FRACTIONAL CHARGE AND STATISTICS FROM THE BERRY PHASE OF LAUGHLIN QUASIHOLES

Problem. Electrons in a quantum well form the Laughlin state at filling ν = 1/m, with m odd. Find, by two different methods, the Berry phase for (i) one quasihole carried round a loop, (ii) the same loop with a second quasihole at rest inside it, and (iii) the exchange of two quasiholes. Deduce the charge and the exchange angle, evaluate the results for ν = 1/5 in a GaAs well, and state what each route assumes.

1. Conventions and common starting point

There are N spin-polarised electrons of charge −e, with e > 0, in the xy plane. Positions are written z = x + iy, and counterclockwise is the sense of increasing arg z. The magnetic field has the component −B along the normal of the plane, with B > 0. The vector potential is A = (B/2)(y, −x), and the magnetic length is ℓ = √(ħ/eB). A star denotes the complex conjugate.

The kinetic momentum P = p + eA obeys

P² = (P_x − iP_y)(P_x + iP_y) + ħeB,
P_x + iP_y = −2iħ(∂/∂z* + z/4ℓ²).

The lowest Landau level consists of the functions annihilated by the second operator, which are analytic functions of z times exp(−|z|²/4ℓ²). In this level the Laughlin state is

Ψ₀ = ∏(i<j) (zᵢ − zⱼ)^m · exp(−Σᵢ |zᵢ|²/4ℓ²).   (1)

The state with quasiholes at the points ηₐ, where a = 1 or a = 1, 2, is

Ψ = ∏ₐ ∏ᵢ (zᵢ − ηₐ) · Ψ₀.   (2)

The ηₐ are parameters set by movable pinning potentials. We take (2) to be a nondegenerate eigenstate of the pinned system, separated from the other states by a gap at finite N. By the adiabatic theorem, slow transport round a closed path multiplies the state by a dynamical phase factor and by exp(iγ), where γ = i∮⟨ψ|dψ⟩ and ψ is the normalised state.

Put ψ = Ψ/√Z with Z = ⟨Ψ|Ψ⟩. Then ⟨ψ|dψ⟩ = ⟨Ψ|dΨ⟩/Z − ½ d ln Z. The last term cancels the real part of the first, so

γ = −Im ∮ ⟨Ψ|dΨ⟩/Z.   (3)

Let C be a simple closed curve of area S, traversed counterclockwise. In processes (i) and (ii), η₁ runs once round C. In process (iii) both quasiholes start on C, and each moves counterclockwise along C to the starting point of the other. Their two arcs together make up C, and η₁ − η₂ turns through π. Since (2) is symmetric in η₁ and η₂, the exchange returns Ψ to itself, and (3) applies to it as well.

A particle of charge q carried round C acquires the Aharonov–Bohm phase

γ_AB = (q/ħ) ∮ A·dl = −qBS/ħ = −(q/e) S/ℓ².   (4)

The quasihole charge q is defined by equating (4) to the phase of process (i) for every S. The exchange angle θ is defined as the phase of process (iii) minus γ_AB. The symbol ⟨N_C⟩ denotes the mean number of electrons inside C when the travelling quasihole is absent.

The limits are taken in this order: slow motion at finite N, then N → ∞ with the paths fixed, then large separation d = |η₁ − η₂|. Premises A and B below are understood to hold up to terms that fall off at least exponentially with distance, on a length ξ independent of N. Those terms are dropped, so the results refer to d ≫ ξ.

2. First derivation: electron density and Cauchy's integral

Premise A. The mean electron density in the state (2) has the form

ρ(z) = ρ_L(|z|) + Σₐ g(|z − ηₐ|) + ρ_E(z).   (5)

Here ρ_L is the density of Ψ₀. It is bounded, equals a constant ρ₀ inside a disc of radius R, and falls to zero across a rim whose width does not grow with N. The function g is a circular cloud of range ξ that moves rigidly with its quasihole. It defines the electron deficit Q through ∫g d²z = −Q. The change ρ_E is confined to the rim, and ∫|ρ_E| d²z stays bounded as N grows. The values of ρ₀ and Q are to be found.

Step A1. A sum rule. Let a state be a homogeneous polynomial W of total degree M in the zᵢ, times the Gaussian of (1). Rescaling all 2N real coordinates by √λ shows that

∫ |W|² exp(−λ Σᵢ |zᵢ|²/2ℓ²) d²z₁…d²z_N ∝ λ^(−M−N).

The logarithmic derivative with respect to λ at λ = 1 gives

∫ |z|² ρ(z) d²z = 2ℓ²(M + N).   (6)

Step A2. The bulk density. For Ψ₀ the degree is M = mN(N − 1)/2, so the right side of (6) is mℓ²N² to leading order in N. By premise A, to the same order, N = πρ₀R² and the left side is πρ₀R⁴/2 = N²/(2πρ₀). Equating the two sides gives

ρ₀ = 1/(2πmℓ²),   R²/N → 2mℓ².   (7)

The density of flux quanta is eB/h = 1/(2πℓ²), so (7) is the filling 1/m.

Step A3. The deficit. A quasihole at the origin multiplies the polynomial by ∏ᵢ zᵢ. The polynomial stays homogeneous and its degree rises by N. By (6), the second moment of the density rises by 2ℓ²N.

The electron number is unchanged, so the Q electrons missing from the cloud are in the rim: ∫ρ_E d²z = Q. They add QR² to the second moment, with a correction of order R from the width of the rim. The cloud itself adds an amount independent of N. Divide by N and let N → ∞. Then (7) gives 2mℓ²Q = 2ℓ², or

Q = 1/m.   (8)

Step A4. The connection as an integral over the density. Differentiating (2) gives

∂Ψ/∂ηₐ = Σᵢ (ηₐ − zᵢ)⁻¹ Ψ.

The factor in front of Ψ is a sum of one-electron functions, so its expectation value is an integral over ρ. Equation (3) becomes

γ = −Im Σₐ ∫ Gₐ dηₐ,   Gₐ = ∫ ρ(z) d²z/(ηₐ − z).   (9)

The singularity at z = ηₐ is integrable in two dimensions. Since ρ itself moves with the quasiholes, we treat the terms of (5) separately. Expanding in a geometric series and integrating term by term gives the average over a ring of radius r:

(1/2π) ∫ dφ/(w − r exp(iφ)) = 1/w for r < |w|, and 0 for r > |w|,   (10)

where φ runs from 0 to 2π. The contributions to G₁ are as follows.

The quasihole's own cloud consists of rings with w = 0, and it contributes zero.

The cloud of the other quasihole consists of rings with w = η₁ − η₂ and r < |w|, and it contributes −Q/(η₁ − η₂).

The rim term is bounded by ∫|ρ_E| d²z divided by the distance from η₁ to the rim. It vanishes as N → ∞.

The undisturbed density contributes G_L(η₁), where G_L(η) = ∫ρ_L d²z/(η − z).

Therefore

G₁ = G_L(η₁) − Q/(η₁ − η₂).   (11)

G₂ follows by interchanging the labels. For a single quasihole the last term is absent.

Step A5. The loop integrals. The density ρ_L does not depend on η, so the order of the integrations may be reversed. By Cauchy's integral, ∮dη/(η − z) is 2πi for z inside C and zero for z outside. Hence

−Im ∮ G_L dη = −2π ∫(inside C) ρ_L d²z = −2πρ₀S.   (12)

This is the whole phase of process (i), for which ⟨N_C⟩ = ρ₀S.

In process (ii), η₂ is fixed, and the last term of (11) adds Q Im ∮dη₁/(η₁ − η₂). This is 2πQ when η₂ lies inside C and zero when it lies outside. An enclosed quasihole also lowers ⟨N_C⟩ to ρ₀S − Q, so the total phase is again −2π⟨N_C⟩.

In process (iii) the two integrals of G_L join into the single loop integral (12). The two mutual terms combine into

Q Im ∫ (dη₁ − dη₂)/(η₁ − η₂) = Q × (change of arg(η₁ − η₂)) = πQ.

Inserting (7) and (8), we obtain

γ(i) = −2π⟨N_C⟩ = −S/(mℓ²),
γ(ii) = −2π⟨N_C⟩ = −S/(mℓ²) + 2π/m,
γ(iii) = −S/(mℓ²) + π/m.   (13)

Comparison of the first line with (4) gives q = +e/m. This equals the charge (−e)(−Q) of the cloud found in step A3. The third line gives θ = π/m.

3. Second derivation: analyticity and the free energy of a plasma

This route obtains the phase from the norm Z. It uses none of the equations (5) to (13).

Step B1. The connection as a derivative of the norm. Treat ηₐ and ηₐ* as independent variables. The function Ψ is a polynomial in the ηₐ and contains no ηₐ*, while Ψ* contains no ηₐ. A derivative of Z = ∫Ψ*Ψ with respect to ηₐ therefore acts on Ψ alone, and ∂Z/∂ηₐ = ⟨Ψ|∂Ψ/∂ηₐ⟩. Equation (3) becomes

γ = −Im Σₐ ∫ (∂ ln Z/∂ηₐ) dηₐ.   (14)

It remains to find how Z depends on the positions of the quasiholes.

Step B2. The norm as a partition function. Write |Ψ|² = exp(−U). Lengths inside logarithms are measured in units of ℓ, which changes Z by a constant factor and leaves (14) unchanged. From (1) and (2),

U = −2m Σ(i<j) ln|zᵢ − zⱼ| − 2 Σₐ Σᵢ ln|zᵢ − ηₐ| + Σᵢ |zᵢ|²/2ℓ².   (15)

Thus Z is the configuration integral of a classical gas whose energy, in units of its temperature, is U.

Introduce a two-dimensional Coulomb law in which "plasma charges" s and s′ at distance r have the energy −2m s s′ ln r. These charges are bookkeeping quantities, distinct from electric charge. The first term of (15) is the mutual energy of N mobile particles with s = 1. The second term is their energy in the field of fixed impurities at the ηₐ. Its coefficient requires 2ms = 2, so each impurity has s = 1/m.

The third term is the energy of the mobile particles in the potential V = |z|²/2ℓ². Since ∇² ln r = 2πδ, where δ is the two-dimensional delta function, a plasma charge density σ produces a potential with ∇²V = −4πmσ. Here ∇²V = 2/ℓ². The third term therefore comes from a uniform background with

σ = −1/(2πmℓ²).

Step B3. Completing the energy. Two parts of the Coulomb energy of this system are missing from (15). They are the energy of the impurities in the background potential and their energy in the field of each other. With s = 1/m these add up to

U_imp = Σₐ |ηₐ|²/(2mℓ²) − (2/m) ln|η₁ − η₂|.   (16)

For a single quasihole the logarithm is absent. Because U_imp does not depend on the zᵢ, the free energy F of the complete system satisfies

exp(−F) = ∫ exp(−U − U_imp) d²z₁…d²z_N = Z exp(−U_imp).

Premise B. The plasma is a screening fluid. It is locally neutral in the bulk, and it neutralises each impurity within the length ξ. An impurity far from the edge and from the other impurity feels no mean force, so the gradient of F with respect to its position vanishes.

With F constant, ln Z = U_imp − F gives

ln Z = Σₐ |ηₐ|²/(2mℓ²) − (2/m) ln|η₁ − η₂| + constant.   (17)

Step B4. The loop integrals. Use |η|² = ηη* and 2 ln|w| = ln w + ln w*. The derivative of (17) is

∂ ln Z/∂η₁ = η₁*/(2mℓ²) − 1/[m(η₁ − η₂)],   (18)

and the derivative with respect to η₂ follows by interchanging the labels.

For η = x + iy we have Im(η* dη) = x dy − y dx. By Green's theorem its integral round C is 2S. In each of the three processes the moving quasiholes together trace C once, so the first term of (18) contributes −S/(mℓ²) to (14).

The second terms combine into (1/m) Im ∫ d ln(η₁ − η₂). Let Δφ be the total angle through which η₁ − η₂ turns. Then

γ = −S/(mℓ²) + Δφ/m.   (19)

In process (i) the last term is absent, and comparison with (4) gives q = +e/m. For a second quasihole at rest outside C, Δφ = 0 and the phase is unchanged. In process (ii), Δφ = 2π and the phase increases by 2π/m. In process (iii), Δφ = π, so θ = π/m.

Step B5. The enclosed number. The mobile particles of the plasma have the same probability distribution as the electrons. Local neutrality fixes their density at −σ = 1/(2πmℓ²). Neutralising an impurity with s = 1/m removes 1/m of a particle from its surroundings. Hence ⟨N_C⟩ = S/(2πmℓ²) in process (i), and it is smaller by 1/m in process (ii). In both cases (19) reads γ = −2π⟨N_C⟩. All three lines of (13) are recovered.

4. Result, and the case ν = 1/5

Both routes give

γ = −2π⟨N_C⟩ for one quasihole taken counterclockwise round C,
q = +e/m,
γ(ii) − γ(i) = 2π/m,
θ = π/m.   (20)

The Aharonov–Bohm part of (19) is proportional to the area. The statistical part depends on the winding of η₁ − η₂ and is independent of the size and shape of the path. For m = 1 the exchange factor exp(iθ) is −1, as for fermions. For m > 1 it is neither +1 nor −1, so the quasiholes are anyons.

Reversing the sense of the motion reverses every phase. Reversing the field replaces (2) by its complex conjugate. This changes the signs of γ, γ_AB and θ together and leaves q unchanged.

Take the electrons of a GaAs well to be in the state (2) with m = 5, at a given sheet density ρ₀ = 5 × 10¹⁰ cm⁻². Let C be a circle of radius r = 150 nm. The band mass and the dielectric constant do not appear in (20), so these data suffice. From (7),

B = 5hρ₀/e = 10.3 T,   ℓ = 7.98 nm.

The radius of the loop is 18.8 ℓ. The loop encloses 176.7 flux quanta h/e and, with no quasihole inside, ⟨N_C⟩ = 35.34 electrons. Place the resting quasihole of process (ii) at the centre, and keep the two quasiholes of process (iii) at opposite ends of a diameter. In the limit of large separation, (13) gives

γ(i) = -222.07 rad,
γ(ii) = -220.81 rad,
γ(iii) = -221.44 rad.

The charge is q = e/5 = 3.20 × 10⁻²⁰ C. The enclosed quasihole shifts the phase by 2π/5 = 1.257 rad. The exchange angle is π/5 = 0.628 rad, or 36°.

The phase γ(i) changes by −2π when the area grows by 2πmℓ² = 2000 nm², which is the area per electron and holds five flux quanta. Enclosing a second quasihole has the same effect on the phase as shrinking the loop by the area of one flux quantum, 2πℓ² = 400 nm².

5. What each route assumes

Both routes. The electrons are spin-polarised and confined to the lowest Landau level, and their state is (2) at every point of the path. That state is nondegenerate and the motion is adiabatic, so the transport gives a single phase factor, from which the dynamical phase is removed. The field is uniform and constant. The quasiholes stay far from the edge and from each other, with the limits taken in the order stated in section 1.

First route. It assumes the form (5) of the density: a uniform bulk, a rigid circular cloud on each quasihole, and the displaced electrons in the rim. The circular shape removes the contribution of a quasihole's own cloud. The short range lets the other cloud act as a point deficit. The location of the displaced electrons at the rim fixes Q through the sum rule and removes their contribution to Gₐ. The values ρ₀ = 1/(2πmℓ²) and Q = 1/m are derived from the degree of the polynomial. Neither the norm of the state nor a plasma is needed.

Second route. It uses the analytic dependence of (2) on the ηₐ, and the product form that makes |Ψ|² the Boltzmann weight of a Coulomb gas. It assumes that this gas screens. The phases (19) follow from the constancy of F alone, without the shape of any cloud. Local neutrality enters in step B5, where the phase is expressed through ⟨N_C⟩.

Relation between the premises. Steps A4 and B1 compute the same matrix element, so Gₐ = ∂ ln Z/∂ηₐ. Applying (10) to the rings of ρ_L gives G_L(η) = πρ₀|η|²/η = η*/(2mℓ²). With this value, (11) coincides with (18). Premise A therefore implies the vanishing gradient of F that the second route assumes. For m = 5 each premise is a hypothesis about the state (2), and (20) holds under either one.

The need for large separation. For m = 1 the norm can be computed without either premise. The product (η₁ − η₂)Ψ is then, up to a sign, the Gaussian times the Vandermonde determinant of the N + 2 variables η₁, η₂, z₁, …, z_N. Expand it along the two rows that contain η₁ and η₂. Each term is ±(η₁^j η₂^k − η₁^k η₂^j) times a Slater determinant in which the orbitals j and k, out of 0, …, N + 1, are empty.

The orbitals z^k exp(−|z|²/4ℓ²) are orthogonal, with squared norms cₖ = 2πℓ²(2ℓ²)^k k!. The Slater determinants are therefore orthogonal too, with squared norms proportional to 1/(cⱼcₖ). It follows that

d²Z ∝ Σ(j<k) |η₁^j η₂^k − η₁^k η₂^j|²/(cⱼcₖ) = K(η₁, η₁) K(η₂, η₂) − |K(η₁, η₂)|²,

where K(η, η′) = Σₖ (ηη′*)^k/cₖ, with k from 0 to N + 1. As N → ∞, K tends to exp(ηη′*/2ℓ²)/(2πℓ²). With t = d²/2ℓ² this gives

ln Z = (|η₁|² + |η₂|²)/2ℓ² − 2 ln d + ln[1 − exp(−t)] + constant.   (21)

This is (17) for m = 1, with one additional term that decays as exp(−t). The constancy of F at large separation is thus proved for m = 1.

The additional term adds (η₁ − η₂)*/[2ℓ²(exp(t) − 1)] to (18). For an exchange at constant d, equation (14) then gives

θ(d) = π[1 − t/(exp(t) − 1)].   (22)

This angle tends to zero as d → 0 and to π as d/ℓ → ∞. In this solvable case the exchange angle takes the value π/m of (20) in the limit of well separated quasiholes, which is the limit used in both derivations.

The plot below shows the exchange angle (22) for m = 1, in units of π, against the separation d/ℓ, together with the value θ = π that (20) gives. The angle rises from zero for coincident quasiholes and reaches 0.69π at d = 2ℓ. At d = 4ℓ it falls short of π by only 0.27%, so in this case a few magnetic lengths already count as a large separation.

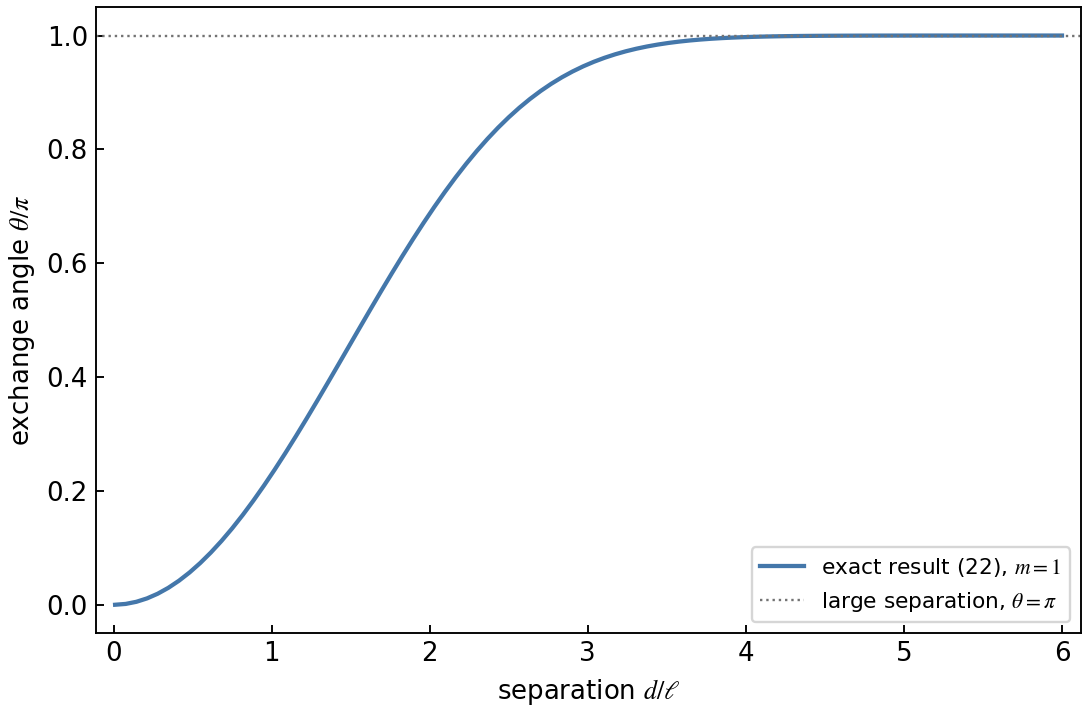

